# Where to put the zero crossing of a nonuniformly heated mirror

I want the zero-crossing temperature that leaves the least surface deformation when a mirror carries an uneven temperature map. I treat the mirror as a set of independent columns, find the height of each column, and minimise the variance of height over the surface. The optimum follows from the mean temperature and the second and third central moments, and the rms height left there from the second, third and fourth. I then apply it to a small dipole footprint.

## Premises and conventions

1. The mirror body is divided into narrow columns running from a rigid back plane to the reflecting face. Each column has length $L$ at a uniform starting temperature $T_0$, at which the face has its intended shape.
2. The columns are free: they exert no forces on one another and carry no load. A column changes length through its own temperature alone.
3. Each column has one temperature $T$ throughout its length. $T$ may differ from column to column.
4. The expansion coefficient, referred to the starting length $L$, is linear in temperature:
$$\alpha(T)=s\,(T-T_z),\qquad s>0 .$$
Here $T_z$ is the zero-crossing temperature, and $s$ has the unit K$^{-2}$. Both are the same for all columns.
5. A uniform displacement of the face (piston) does not count as deformation. Tilt and all other shapes do count.

I write $\langle g\rangle$ for the average over the mirror face of area $A$,
$$\langle g\rangle=\frac1A\int g\,dA .$$
With $\bar T=\langle T\rangle$ and $\theta=T-\bar T$, the central moments are
$$\mu_n=\langle\theta^n\rangle,\qquad \langle\theta\rangle=0 .$$
I assume that $\mu_2>0$, so that the temperature is nonuniform, and that $\mu_4$ is finite. For two functions on the face I use
$$\operatorname{Cov}(g,k)=\langle gk\rangle-\langle g\rangle\langle k\rangle,\qquad \operatorname{Var}(g)=\operatorname{Cov}(g,g).$$

## Height of one column

Let $h$ be the outward displacement of the column's front end. By premise 4, a temperature step $dT'$ changes the length by $L\alpha(T')\,dT'$. I add these steps from $T_0$ to $T$:
$$h=L\int_{T_0}^{T}s\,(T'-T_z)\,dT'
=\frac{sL}{2}\left[(T-T_z)^2-(T_0-T_z)^2\right].$$

The height is a parabola in the column temperature. Its lowest point is at $T=T_z$, because the coefficient is negative below that temperature and positive above it. Two columns whose temperatures lie equally far below and above $T_z$ therefore have equal heights. This is what a good choice of $T_z$ can exploit.

## Removing piston

I need the constant $c$ that best represents a uniform displacement. Expanding about the mean height gives
$$\langle(h-c)^2\rangle=\operatorname{Var}(h)+(\langle h\rangle-c)^2 .$$
The cross term vanishes because $\langle h-\langle h\rangle\rangle=0$. The least value occurs at $c=\langle h\rangle$, and the remaining rms height is
$$\sigma=\sqrt{\operatorname{Var}(h)} .$$

The term $(T_0-T_z)^2$ in $h$ is the same for every column, so it drops out of the variance:
$$\sigma^2=\left(\frac{sL}{2}\right)^2\operatorname{Var}\!\left[(T-T_z)^2\right].$$
The starting temperature affects piston but does not affect $\sigma$. I can therefore choose $T_z$ without knowing $T_0$.

## Variance in terms of temperature moments

I measure the zero crossing from the mean temperature by setting
$$\delta=T_z-\bar T .$$
Then $T-T_z=\theta-\delta$, and
$$(T-T_z)^2=\theta^2-2\delta\theta+\delta^2 .$$
The last term is constant over the face. The variance of the other two is
$$\operatorname{Var}(\theta^2-2\delta\theta)
=\operatorname{Var}(\theta^2)-4\delta\operatorname{Cov}(\theta^2,\theta)+4\delta^2\operatorname{Var}(\theta).$$

Each piece follows from $\langle\theta\rangle=0$:
$$\operatorname{Var}(\theta^2)=\mu_4-\mu_2^2,\qquad
\operatorname{Cov}(\theta^2,\theta)=\mu_3,\qquad
\operatorname{Var}(\theta)=\mu_2 .$$
Hence
$$\sigma^2(\delta)=\left(\frac{sL}{2}\right)^2
\left[\mu_4-\mu_2^2-4\mu_3\delta+4\mu_2\delta^2\right].$$

## The minimum

Since $\mu_2>0$, I can complete the square:
$$4\mu_2\delta^2-4\mu_3\delta
=4\mu_2\left(\delta-\frac{\mu_3}{2\mu_2}\right)^2-\frac{\mu_3^2}{\mu_2}.$$
The squared term is nonnegative and vanishes at a single value of $\delta$. The optimum is therefore unique:
$$\boxed{T_z^{*}=\bar T+\frac{\mu_3}{2\mu_2}}$$
and the rms height left there is
$$\boxed{\sigma_{\min}=\frac{sL}{2}\sqrt{\mu_4-\mu_2^2-\frac{\mu_3^2}{\mu_2}}}.$$

The same square gives the penalty for a misplaced zero crossing:
$$\sigma^2=\sigma_{\min}^2+(sL)^2\mu_2\,(T_z-T_z^{*})^2 .$$
The prefactor follows from $(sL/2)^2\cdot4\mu_2=(sL)^2\mu_2$. An error of a given size costs the same on either side of the optimum.

If the temperature distribution is symmetric about its mean, then $\mu_3=0$ and the optimum is the mean temperature. If $\mu_3>0$, as when a small area is much hotter than the rest, the optimum lies above the mean.

## When the residual vanishes

The expression under the root must be nonnegative, since it came from a variance. The Cauchy–Schwarz inequality shows this directly:
$$\mu_3^2=\operatorname{Cov}(\theta^2,\theta)^2
\le\operatorname{Var}(\theta^2)\operatorname{Var}(\theta)
=(\mu_4-\mu_2^2)\,\mu_2 .$$
Equality requires $\theta^2-\mu_2=k\theta$ with some constant $k$, apart from a set of zero area. This quadratic equation allows at most two values of $\theta$. Since $\mu_2>0$, there must then be two. Conversely, any two distinct values are the roots of such a quadratic: the mean condition $\langle\theta\rangle=0$ fixes its constant term as $\mu_2$. So $\sigma_{\min}=0$ precisely when the face has two temperatures.

I check this on a footprint of uniform temperature $T_c+D$ that covers a fraction $f$ of the face, with the rest at $T_c$ and $D>0$. Its moments are
$$\bar T=T_c+fD,\qquad \mu_2=f(1-f)D^2,\qquad \mu_3=f(1-f)(1-2f)D^3 .$$
The optimum becomes
$$T_z^{*}=T_c+fD+\frac{(1-2f)D}{2}=T_c+\frac D2 .$$
It is the midpoint of the two temperatures, whatever the covered fraction. Both regions are then $D/2$ away from the zero crossing, and their heights agree. A residual deformation in a footprint problem must therefore come from temperature variation beyond two levels.

## A dipole with a temperature profile

To retain such a variation, I take two equal, nonoverlapping circular poles of radius $a$. Together they cover the fraction $f=2\pi a^2/A$. I assume a parabolic temperature profile in each pole:
$$T=T_c+D\,u,\qquad
u=\begin{cases}1-r^2/a^2 & \text{inside a pole},\\[2pt] 0 & \text{elsewhere},\end{cases}$$
where $r$ is the distance from the centre of that pole. The peak rise is $D$, and the temperature falls continuously to $T_c$ at the edge.

For a positive integer $n$, the two poles contribute
$$\langle u^n\rangle=\frac{2}{A}\int_0^a\left(1-\frac{r^2}{a^2}\right)^n2\pi r\,dr
=\frac{2\pi a^2}{A}\int_0^1u^n\,du=\frac{f}{n+1}.$$
The middle step uses $du=-2r\,dr/a^2$. From these averages,
$$\operatorname{Var}(u)=\frac f3-\frac{f^2}{4}=\frac{f(4-3f)}{12},$$
$$\operatorname{Cov}(u^2,u)=\frac f4-\frac{f^2}{6}=\frac{f(3-2f)}{12},\qquad
\operatorname{Var}(u^2)=\frac f5-\frac{f^2}{9}.$$

I now measure the zero crossing from the cold temperature, $T_z=T_c+\tau D$. Writing $u=\langle u\rangle+\theta/D$ gives
$$\operatorname{Cov}(u^2,u)=2\langle u\rangle\operatorname{Var}(u)+\frac{\mu_3}{D^3},
\qquad \operatorname{Var}(u)=\frac{\mu_2}{D^2}.$$
Dividing the first relation by $2\operatorname{Var}(u)$ yields $\langle u\rangle+\mu_3/(2\mu_2D)$, which is the boxed optimum in units of $D$ above $T_c$. Thus
$$\tau^{*}=\frac{\operatorname{Cov}(u^2,u)}{2\operatorname{Var}(u)}
=\frac{3-2f}{2(4-3f)} .$$
For $f<1$ we have $3-2f<4-3f$, so $\tau^{*}<1/2$. The optimum lies below the midpoint between the cold and peak temperatures. As $f\to0$ it tends to $3/8$ of the peak rise.

The minimum variance of $(u-\tau)^2$ is
$$v=\operatorname{Var}(u^2)-\frac{\operatorname{Cov}(u^2,u)^2}{\operatorname{Var}(u)}
=\frac f5-\frac{f^2}{9}-\frac{f(3-2f)^2}{12(4-3f)} .$$
Over the common denominator $36\cdot5\,(4-3f)$, the numerator is $f$ times
$$36(4-3f)-20f(4-3f)-15(3-2f)^2 .$$
Its constant term is $36\cdot4-15\cdot9=9$. Its linear coefficient is $-36\cdot3-20\cdot4+15\cdot12=-8$, and its quadratic coefficient is $20\cdot3-15\cdot4=0$. Therefore
$$v=\frac{f(9-8f)}{36\cdot5\,(4-3f)},\qquad
\sigma_{\min}=\frac{sLD^2}{2}\sqrt v
=\frac{sLD^2}{12}\sqrt{\frac{f(9-8f)}{5(4-3f)}} .$$

At fixed $f$, the distance $T_z^{*}-T_c$ grows as $D$, and the residual grows as $D^2$. With $T_c$ also fixed, one chosen zero crossing is optimal for one peak rise.

## Numerical illustration

My model mirror has a dipole footprint covering 10 percent of its face. I assume a column length of 50 mm, an expansion slope $s$ of 1.5 × 10⁻⁹ K$^{-2}$, a cold temperature of 295 K and a peak rise of 5 K. The profile is the parabolic one above. All results below belong to this model.

The mean temperature is 295.25 K. The central moments are

- $\mu_2$ = 0.771 K$^2$,
- $\mu_3$ = 2.53 K$^3$,
- $\mu_4$ = 9.68 K$^4$.

The offset $\mu_3/(2\mu_2)$ is 1.64 K, so the optimum zero crossing is 296.89 K. This is 1.89 K above the cold temperature.

At this optimum the rms height is 32.9 pm. If I had placed the zero crossing at the mean temperature, setting $\delta=0$ would give 113 pm. The shift to the optimum brings the rms height below one third of that value.

The rms height falls from its value at the mean temperature to a nonzero minimum at $T_z^{*}$, and rises equally on either side of that minimum. The curve shows $\sigma$ against $T_z$ for the parabolic dipole profile, with the footprint held at 10 percent of the face, the cold temperature at 295 K, the peak rise at 5 K, the column length at 50 mm and the expansion slope at 1.5 × 10⁻⁹ K$^{-2}$.

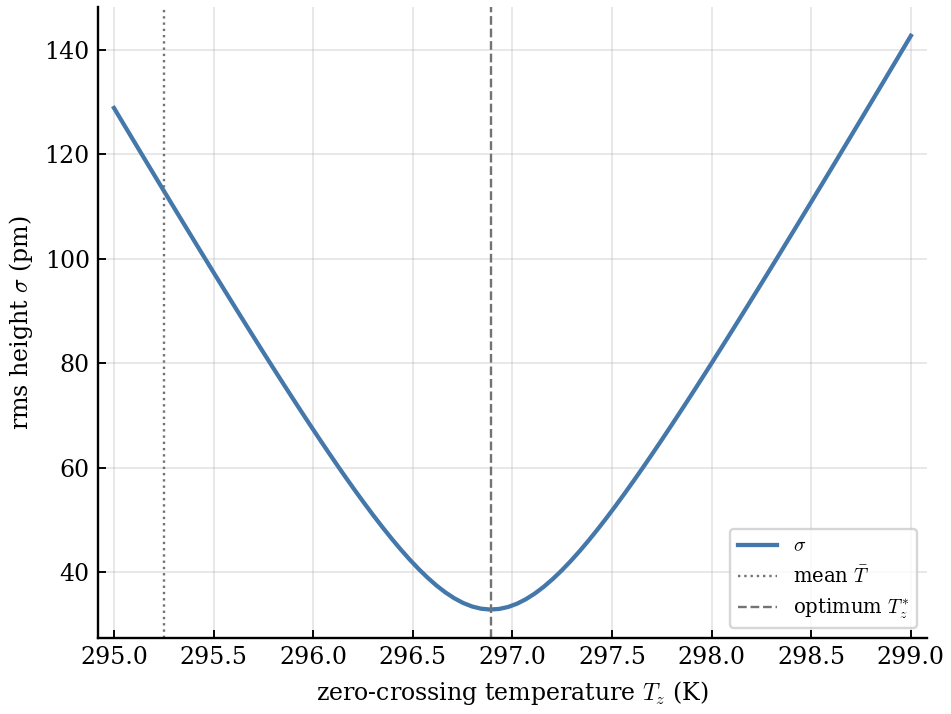

The height map relative to its mean follows from
$$h-\langle h\rangle=\frac{sLD^2}{2}\left[(u-\tau^{*})^2-\left(\frac f3-f\tau^{*}+\tau^{*2}\right)\right],$$
where the round bracket is $\langle(u-\tau^{*})^2\rangle$. I evaluate it at three places:

| Place | $u$ | Height relative to mean (pm) |
|---|---:|---:|
| Pole centre | 1 | 232 |
| Ring at the zero crossing | 0.378 | −130 |
| Cold area | 0 | 4.22 |

The ring lies at $r=a\sqrt{1-\tau^{*}}$, which is 0.788 of the pole radius. It is the lowest part of the face because its columns are at $T_z^{*}$. The pole centre is the highest part, since $\tau^{*}<1/2$ puts it farther from the zero crossing than the cold area.

Finally, I ask what error in $T_z$ doubles the height variance. Setting the penalty term equal to $\sigma_{\min}^2$ gives
$$|T_z-T_z^{*}|=\frac{\sigma_{\min}}{sL\sqrt{\mu_2}},$$
which is 0.500 K here. A zero crossing misplaced by that amount, in either direction, raises the rms height by the factor $\sqrt2$, to 46.5 pm.